# Choosing a field that carries electrons away from a metal

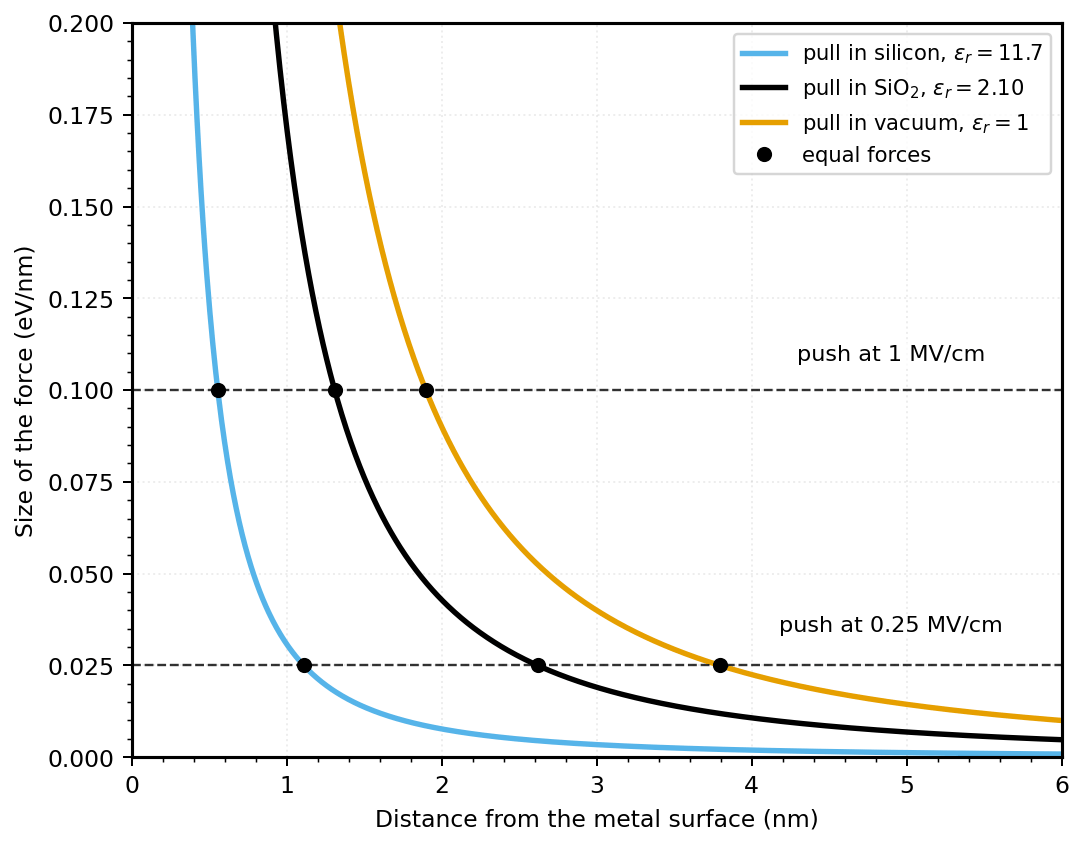

**The need.** Electrons are released at rest inside a 50 nm film of SiO₂, 2.0 nm from a plane metal contact. At room temperature, nearly all must drift away from the metal. Choose the field, allowing for a built-in potential of up to 0.5 V that may oppose the applied voltage.

**What competes.** The metal's surface charge rearranges and pulls each electron back. The curves show this pull, calculated from the classical image-charge model. A uniform field pushes outward equally hard at every distance, so it appears as a horizontal line.

**Why there is a point of no return.** The pull grows without limit towards the metal and fades to zero far away. Any steady outward push, however weak, therefore equals it at exactly one distance. On the metal side of that dot the pull wins; on the far side the push wins. A small displacement either way grows, so the dot marks the top of an energy barrier. With no push there is no crossing, and the top vanishes: the pull wins everywhere.

The design rule has two parts. The dot must lie closer to the metal than the release point, and the climb back to it must be too high for thermal motion. We ask for 0.10 eV, about four times the thermal energy of 0.026 eV.

**Finding the limit.** At 2.0 nm the black curve reads 0.043 eV/nm. Since 1 MV/cm pushes with 0.100 eV/nm, the forces balance at 0.43 MV/cm. The field must be higher, to provide the climb.

The climb is the area between the push line and the black curve, from the dot to 2.0 nm. Each grid rectangle is 1 nm × 0.025 eV/nm = 0.025 eV. At 1 MV/cm the area is about one rectangle, only the thermal energy. At 2 MV/cm the push line is the figure's top edge, and the area is about four and a half rectangles, or 0.115 eV.

**The choice: 2 MV/cm**, which takes 10 V across the film.

**The margin.**

- *In position:* the black curve meets the top edge at 0.93 nm, so the barrier top sits about 1.1 nm on the metal side of the release point.
- *In energy:* the climb exceeds the required 0.10 eV by about 15%.
- *Against the built-in potential:* an opposing 0.5 V over 50 nm removes 0.10 MV/cm. The climb falls to about 0.105 eV, which still meets the need.

**Does the permittivity threaten the choice?** The black curve uses 2.10, the value for an oxide whose atoms have no time to shift. An electron starting from rest may give them that time, and the permittivity then rises towards its static value of 3.9. The pull at 2.0 nm would fall towards

$$0.043\times\frac{2.10}{3.9}\approx 0.023\ \text{eV/nm}.$$

A weaker pull moves the dot inward and raises the climb back, so 2.10 is the cautious value to design with.